# Baldereschi mean-value points of the cubic lattices

## Definition and result

Let $a$ be the edge of the conventional cube of a simple cubic (sc), body-centred cubic (bcc) or face-centred cubic (fcc) Bravais lattice, and write $\mathbf k=(2\pi/a)(x,y,z)$. Let $f(\mathbf k)$ have the periodicity of the reciprocal lattice and an absolutely convergent Fourier series. Let it be invariant under the 48 operations of the cubic group $O_h$, which permute $x,y,z$ and change their signs.

Lattice vectors $\mathbf R$ that these operations carry into one another form a *star* and share one Fourier coefficient. Number the stars of nonzero vectors $m=1,2,\dots$ by increasing length, and let star $m$ have $N_m$ members. Then

$$f(\mathbf k)=f_0+\sum_{m\ge1}f_mA_m(\mathbf k),\qquad A_m(\mathbf k)=\sum_{\mathbf R\in\text{star }m}e^{i\mathbf k\cdot\mathbf R}.\tag{1}$$

A plane wave with $\mathbf R\ne0$ averages to zero over the Brillouin zone, so the zone average of $f$ is $f_0$. Replacing the average by the value at one point makes the error $\sum_m f_mA_m(\mathbf k)$.

Let $Z$ be the set of real wave vectors with $A_1=A_2=0$. The **mean-value point** $\mathbf k^*$ is the point of $Z$ at which $|A_3|$ is smallest. Up to cubic operations and reciprocal lattice vectors, each lattice has one such point:

| Lattice | $\mathbf k^*$ in units of $2\pi/a$ | $A_3(\mathbf k^*)$ | Values of $A_3$ on $Z$ |
|---|---|---|---|
| sc | $(\tfrac14,\tfrac14,\tfrac14)$ | $0$, with $A_4=-6$ | $0$ |
| bcc | $(\tfrac16,\tfrac16,\tfrac12)$ | $-3$ | $-4$ to $-3$ |
| fcc | (0.6223, 0.2953, 0) | $8\sqrt6-24$ = −4.40 | $-\tfrac{16}{3}$ to $8\sqrt6-24$ |

## The star sums

Define

$$u=\cos\pi x,\qquad v=\cos\pi y,\qquad w=\cos\pi z,$$

$$p=\cos2\pi x=2u^2-1,\qquad q=\cos2\pi y=2v^2-1,\qquad r=\cos2\pi z=2w^2-1.$$

For $\mathbf R=a(n_1,n_2,n_3)$, averaging $e^{i\mathbf k\cdot\mathbf R}$ over the sign changes gives $\cos(2\pi n_1x)\cos(2\pi n_2y)\cos(2\pi n_3z)$. The star sum is $N_m$ times the average of this product over the permutations of $n_1,n_2,n_3$:

| Lattice | $m$ | $\mathbf R/a$ | $N_m$ | $A_m$ |
|---|---|---|---|---|
| sc | 1 | $(1,0,0)$ | 6 | $2(p+q+r)$ |
| sc | 2 | $(1,1,0)$ | 12 | $4(pq+qr+rp)$ |
| sc | 3 | $(1,1,1)$ | 8 | $8pqr$ |
| sc | 4 | $(2,0,0)$ | 6 | $4(p^2+q^2+r^2)-6$ |
| bcc | 1 | $(\tfrac12,\tfrac12,\tfrac12)$ | 8 | $8uvw$ |
| bcc | 2 | $(1,0,0)$ | 6 | $4(u^2+v^2+w^2)-6$ |
| bcc | 3 | $(1,1,0)$ | 12 | $4(pq+qr+rp)$ |
| fcc | 1 | $(\tfrac12,\tfrac12,0)$ | 12 | $4(uv+vw+wu)$ |
| fcc | 2 | $(1,0,0)$ | 6 | $4(u^2+v^2+w^2)-6$ |
| fcc | 3 | $(1,\tfrac12,\tfrac12)$ | 24 | $8(pvw+qwu+ruv)$ |

Eliminating $p,q,r$ from the third stars gives

$$A_3^{\rm bcc}=16(u^2v^2+v^2w^2+w^2u^2)-16(u^2+v^2+w^2)+12,\tag{2}$$

$$A_3^{\rm fcc}=16\,uvw\,(u+v+w)-2A_1^{\rm fcc}.\tag{3}$$

Points related by a cubic operation or a reciprocal lattice vector count as equivalent. In units of $2\pi/a$ the sc reciprocal lattice contains $(1,0,0)$, so $p,q,r$ fix a point up to equivalence. The reciprocal lattices of bcc and fcc contain $(2,0,0)$, so there $u,v,w$ do the same. For bcc, a shift of type $(1,1,0)$ reverses the signs of two of $u,v,w$. For fcc, the shift $(1,1,1)$ reverses all three.

## Derivation 1: the roots of a cubic

Three numbers $t_1,t_2,t_3$ are the roots of

$$P(t)=t^3-e_1t^2+e_2t-e_3,$$

where $e_1=t_1+t_2+t_3$, $e_2=t_1t_2+t_2t_3+t_3t_1$ and $e_3=t_1t_2t_3$. For each lattice we choose the three numbers so that $A_1=A_2=0$ fixes two coefficients and $A_3$ is linear in the third. The allowed values of that coefficient are those for which all roots are real and lie in the interval that a real $\mathbf k$ permits.

### Simple cubic

Take the roots $p,q,r$. Then $A_1=2e_1$, $A_2=4e_2$ and $A_3=8e_3$. On $Z$ the cubic is $P=t^3-e_3$, which has two non-real roots if $e_3\ne0$. Hence $e_3=0$ and $p=q=r=0$. Up to equivalence $Z$ is the single point $(\tfrac14,\tfrac14,\tfrac14)$, where $A_3=0$ and $A_4=-6$.

### Body-centred cubic

Take the roots $u^2,v^2,w^2$, which must lie in $[0,1]$. The table and Eq. (2) give

$$A_1^2=64e_3,\qquad A_2=4e_1-6,\qquad A_3=16(e_2-e_1)+12.$$

On $Z$ we have $e_3=0$ and $e_1=\tfrac32$. Thus $A_3=16e_2-12$ and $P=t\,(t^2-\tfrac32t+e_2)$, with roots

$$t=0,\qquad t=\tfrac34\pm\sqrt{\tfrac9{16}-e_2}.$$

The roots are real for $e_2\le\tfrac9{16}$. The largest stays at or below 1 for $e_2\ge\tfrac12$, and the middle one is then at least $\tfrac12$. The allowed interval $\tfrac12\le e_2\le\tfrac9{16}$ corresponds to $-4\le A_3\le-3$.

The smallest $|A_3|$ is 3, reached at the double root $u^2=v^2=\tfrac34$ with $w=0$. Because $w=0$, the shifts $(1,0,1)$ and $(0,1,1)$ reverse $u$ and $v$ separately, so both may be taken positive. This gives $(\tfrac16,\tfrac16,\tfrac12)$.

### Face-centred cubic

Take the roots $u,v,w$, which must lie in $[-1,1]$. With $u^2+v^2+w^2=e_1^2-2e_2$, the table and Eq. (3) give

$$A_1=4e_2,\qquad A_2=4e_1^2-8e_2-6,\qquad A_3=16e_1e_3-8e_2.$$

On $Z$ we have $e_2=0$ and $e_1^2=\tfrac32$. The shift $(1,1,1)$ reverses $e_1$, so we choose $e_1=\sqrt{3/2}$. Then

$$P(t)=t^3-e_1t^2-e_3,\qquad A_3=16e_1e_3.$$

This cubic has a local maximum $P(0)=-e_3$ and a local minimum $P(2e_1/3)=-\tfrac4{27}e_1^3-e_3$. Both turning points lie inside $(-1,1)$, and $P$ increases outside the interval between them. Three conditions follow:

1. The roots are real when the maximum is non-negative and the minimum non-positive, that is, $-\tfrac4{27}e_1^3\le e_3\le0$.
2. The largest root is at most 1 when $P(1)\ge0$, that is, $e_3\le1-e_1$.
3. The smallest root is at least $-1$ when $P(-1)\le0$, that is, $e_3\ge-1-e_1$. This follows from the first condition, because $\tfrac4{27}e_1^3<1$.

The allowed interval is $-\tfrac4{27}e_1^3\le e_3\le1-e_1$, which runs from −0.272 to −0.225. Multiplying by $16e_1$ gives

$$-\tfrac{16}3\le A_3\le8\sqrt6-24<0.$$

The smallest $|A_3|$ belongs to the upper end, where $P(1)=0$. One cosine is therefore 1, and we take $w=1$, $z=0$. With $s=\sqrt{3/2}-1$ the cubic factorises as $P=(t-1)(t^2-st-s)$, so

$$\cos\pi x+\cos\pi y=s,\qquad \cos\pi x,\ \cos\pi y=\tfrac12\left(s\mp\sqrt{s^2+4s}\right).\tag{4}$$

The two cosines are −0.3748 and 0.5996, which give $x$ = 0.6223 and $y$ = 0.2953.

Setting $P=0$ at the root $u^2$ (bcc) or $u$ (fcc) expresses $A_3$ on $Z$ through $u=\cos\pi x$ alone, as $16u^2(\tfrac32-u^2)-12$ for bcc and $16e_1u^2(u-e_1)$ with $e_1=\sqrt{3/2}$ for fcc. Plotted for $0\le x\le\tfrac14$, with $y$ and $z$ adjusted to keep $A_1=A_2=0$, each curve covers its whole allowed interval and stays negative. The mean-value points are therefore the marked maxima: $A_3=-3$ at $x=\tfrac16$ for bcc, and $A_3$ = −4.40 at $x=0$ for fcc, which is the point just found with its coordinates permuted.

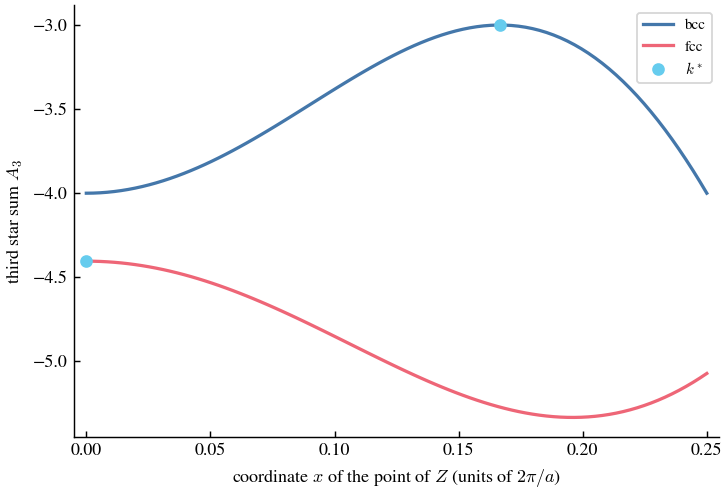

## Derivation 2: constrained extrema in wave-vector space

The star sums are smooth and periodic, so $Z$ is a closed subset of a torus and is compact. If $Z$ is not empty, $A_3$ attains a maximum and a minimum on it. By Lagrange's theorem, at such a point either $\nabla A_1$ and $\nabla A_2$ are linearly dependent, or $\nabla A_3$ is a linear combination of them. In both cases

$$J=\det\frac{\partial(A_1,A_2,A_3)}{\partial(x,y,z)}=0.$$

We list all points of $Z$ with $J=0$. The largest and smallest $A_3$ in the list are then its extremes on $Z$.

Write $[g_1;g_2;g_3]$ for the determinant whose first column is $g_1,g_2,g_3$ and whose other columns follow by cyclic permutation of the three variables. With $\Delta(u,v,w)=(u-v)(u-w)(v-w)$, the Vandermonde determinant is $[1;u;u^2]=-\Delta(u,v,w)$. In the identity

$$vw=(uv+vw+wu)-(u+v+w)\,u+u^2$$

the two brackets are the same in every column, so row operations give

$$[1;u;vw]=-\Delta(u,v,w).\tag{5}$$

### Simple cubic

Differentiate with respect to $p,q,r$, and use $q+r=(p+q+r)-p$ and Eq. (5):

$$[2;\,4(q+r);\,8qr]=-64\,[1;p;qr]=64\,\Delta(p,q,r).$$

The chain rule supplies $dp/dx=-2\pi\sin2\pi x$ and two like factors, so

$$J=-(8\pi)^3\,\Delta(p,q,r)\,\sin2\pi x\,\sin2\pi y\,\sin2\pi z.$$

There are two ways for $J$ to vanish on $Z$.

- **A sine vanishes**, say $r=\pm1$. Then $A_1=0$ gives $p+q=\mp1$, and $A_2=0$ gives $pq=1$. These imply $(p-q)^2=-3$, which has no real solution.
- **Two cosines coincide**, say $p=q$. Then $A_1=0$ gives $r=-2p$, and $A_2=-12p^2=0$ gives $p=q=r=0$.

The maximum and minimum of $A_3$ on $Z$ are both zero. Every point of $Z$ is thus an extremum and appears in the list. Hence $Z$ consists of $(\tfrac14,\tfrac14,\tfrac14)$ and its equivalents, with $A_3=0$ and $A_4=-6$.

### Body-centred cubic

Differentiate with respect to $u,v,w$, using Eq. (2). Subtracting a multiple of the second row from the third gives

$$[8vw;\,8u;\,32u(v^2+w^2-1)]=-4\cdot8^3\,[vw;u;u^3].$$

Multiply the columns by $u$, $v$ and $w$ respectively, and divide the first row by $uvw$. This shows that $[vw;u;u^3]=[1;u^2;u^4]=-\Delta(u^2,v^2,w^2)$, and continuity extends the identity to $uvw=0$. With $du/dx=-\pi\sin\pi x$ and its two counterparts,

$$J=-4(8\pi)^3\,\Delta(u^2,v^2,w^2)\,\sin\pi x\,\sin\pi y\,\sin\pi z.$$

The condition $A_1=0$ makes one cosine vanish, say $w=0$, and then $\sin\pi z\ne0$. The condition $A_2=0$ becomes $u^2+v^2=\tfrac32$. Both $u^2$ and $v^2$ are therefore at least $\tfrac12$, and neither equals $w^2$. Two cases remain.

- **A sine vanishes**, say $u^2=1$. Then $v^2=\tfrac12$ and Eq. (2) gives $A_3=-4$.
- **The squares coincide**, $u^2=v^2=\tfrac34$. Then $A_3=-3$.

Both extremes are negative, so the smallest $|A_3|$ is 3, at $(\tfrac16,\tfrac16,\tfrac12)$.

### Face-centred cubic

Put $\sigma=u+v+w$. Adding $2A_1$ to $A_3$ leaves the determinant unchanged, and by Eq. (3) it replaces $A_3$ with $16uvw\sigma$. The determinant with respect to $u,v,w$ is

$$[4(v+w);\,8u;\,16(\sigma vw+uvw)]=8^3\sigma^2\,[1;u;vw].$$

Here half the second row was added to the first, making it $4\sigma$ in every column. The term $uvw$, also the same in every column, then drops out. Equation (5) and the chain rule give

$$J=(8\pi)^3\,\sigma^2\,\Delta(u,v,w)\,\sin\pi x\,\sin\pi y\,\sin\pi z.$$

On $Z$ we have $uv+vw+wu=0$ and $u^2+v^2+w^2=\tfrac32$, so $\sigma^2=\tfrac32$ does not vanish. Two cases remain.

- **Two cosines coincide**, say $u=v$. Then $A_1=0$ reads $u(u+2w)=0$. The choice $u=0$ requires $w^2=\tfrac32$, which no real $z$ gives. The choice $u=-2w$ gives $w^2=\tfrac16$ and $A_3=16(4w^3)(-3w)=-\tfrac{16}3$.
- **A sine vanishes**, say $w=\pm1$. The shift $(1,1,1)$ lets us take $w=1$. The constraints become $uv=-(u+v)$ and $u^2+v^2=\tfrac12$, so $s=u+v$ obeys $s^2+2s=\tfrac12$. The root $-1-\sqrt{3/2}$ lies below $-2$ and cannot be a sum of two cosines. The other root is $s=\sqrt{3/2}-1$, for which $A_3=-16s(s+1)=8\sqrt6-24$.

In the second case $u+v=s$ and $uv=-s$ reproduce Eq. (4), with both cosines inside $[-1,1]$. The extremes of $A_3$ are −5.33 and −4.40. Both are negative, so the smallest $|A_3|$ is 4.40, at (0.6223, 0.2953, 0).

## What each route assumes

**Both routes** use the table of star sums, the equivalences, and a real $\mathbf k$. Both take the ordering of the conditions by star length as a definition. Neither uses the coefficients $f_m$, so the points are properties of the lattice. Since $|A_m|\le N_m$, Eq. (1) gives

$$|f(\mathbf k^*)-f_0|\le|f_3|\,|A_3(\mathbf k^*)|+\sum_{m\ge4}N_m|f_m|.$$

The mean-value point minimises the first term of this bound over $Z$. That the bound is small is a separate premise about the Fourier coefficients of $f$.

**The algebraic route** assumes that the constraints fix two elementary symmetric polynomials and leave $A_3$ linear in the third, as was shown for each lattice. It needs no existence theorem for extrema, because it constructs the allowed interval and shows that every value in it is attained. The bounds on the cosines must be imposed explicitly. Without the condition $P(1)\ge0$, the fcc problem would admit $e_3=0$ and $A_3=0$, with roots $0,0,\sqrt{3/2}$ that belong to no real wave vector.

**The variational route** assumes differentiable star sums, a compact set $Z$ and a complete list of the zeros of $J$ on $Z$. It does not assume independent constraint gradients, and so it covers the sc point, where $\nabla A_2=0$. The torus has no boundary, and the limits $\pm1$ of the cosines enter through the sine factors of $J$. The route finds extremes of $A_3$, and passing to $|A_3|$ requires that they not have opposite signs. The three lists satisfy this requirement.

## A vacancy in a 64-site diamond supercell

Stack $2\times2\times2$ conventional cubes of the diamond structure, each with edge $a_0$ and eight sites, and remove one atom. The vacancies repeat on an sc lattice with $a=2a_0$. The sc point therefore applies, although the host lattice is fcc:

$$\mathbf k^*=\frac{\pi}{4a_0}(1,1,1).$$

Assume that the atoms keep the tetrahedral symmetry $T_d$ of the vacant site and that time reversal gives $f(\mathbf k)=f(-\mathbf k)$. The group $T_d$ and inversion generate $O_h$, so Eq. (1) holds.

For $\mathbf R=a(n_1,n_2,n_3)$, the average over the eight points $(\pm\tfrac14,\pm\tfrac14,\pm\tfrac14)$ is

$$\frac18\sum_{\pm\pm\pm}e^{i\mathbf k\cdot\mathbf R}=\cos\frac{\pi n_1}2\,\cos\frac{\pi n_2}2\,\cos\frac{\pi n_3}2.\tag{6}$$

A function with cubic symmetry takes the same value at all eight, so $A_m(\mathbf k^*)$ is $N_m$ times this product. It vanishes unless all three integers are even. The images that remain in the error form an sc lattice of edge $2a$, whose cell holds 512 sites.

As a model, give each vacancy one totally symmetric orbital, orthogonal to those of its images, with on-site energy $\varepsilon_0$ and real hopping energy $h_m$ to star $m$. The band is $\varepsilon(\mathbf k)=\varepsilon_0+\sum_mh_mA_m(\mathbf k)$, with zone average $\varepsilon_0$. Take the assumed values $h_1$ = −40 meV, $h_2$ = −10 meV, $h_3$ = −4 meV and $h_4$ = −1 meV, with no longer hops. The sampling errors of this model are:

| Point | $A_1,A_2,A_3,A_4$ | $\varepsilon-\varepsilon_0$ (meV) |
|---|---|---|
| $(0,0,0)$ | $6,\ 12,\ 8,\ 6$ | −398 |
| $(\tfrac12,\tfrac12,\tfrac12)$ | $-6,\ 12,\ -8,\ 6$ | 146 |
| $(\tfrac14,\tfrac14,\tfrac14)$ | $0,\ 0,\ 0,\ -6$ | 6.0 |

Now let a distortion along $[111]$ split the second star of the model. The six vectors whose nonzero components have equal signs get the hopping $h_2+\delta$, and the other six get $h_2-\delta$. The band gains the term

$$-4\delta\,(\sin2\pi x\,\sin2\pi y+\sin2\pi y\,\sin2\pi z+\sin2\pi z\,\sin2\pi x),$$

which averages to zero over the zone but equals $-12\delta$ at $\mathbf k^*$. For an assumed $\delta$ = 2 meV, the single-point error becomes −18 meV.

Equation (6) holds for each lattice vector separately and needs no symmetry of the hoppings. Since $\varepsilon(\mathbf k)=\varepsilon(-\mathbf k)$, its eight points reduce to four of equal weight: $\tfrac14(1,1,1)$, $\tfrac14(-1,1,1)$, $\tfrac14(1,-1,1)$ and $\tfrac14(1,1,-1)$. The added term is $+4\delta$ at each of the last three, so it cancels in the four-point average, and the error returns to $-6h_4$ = 6.0 meV.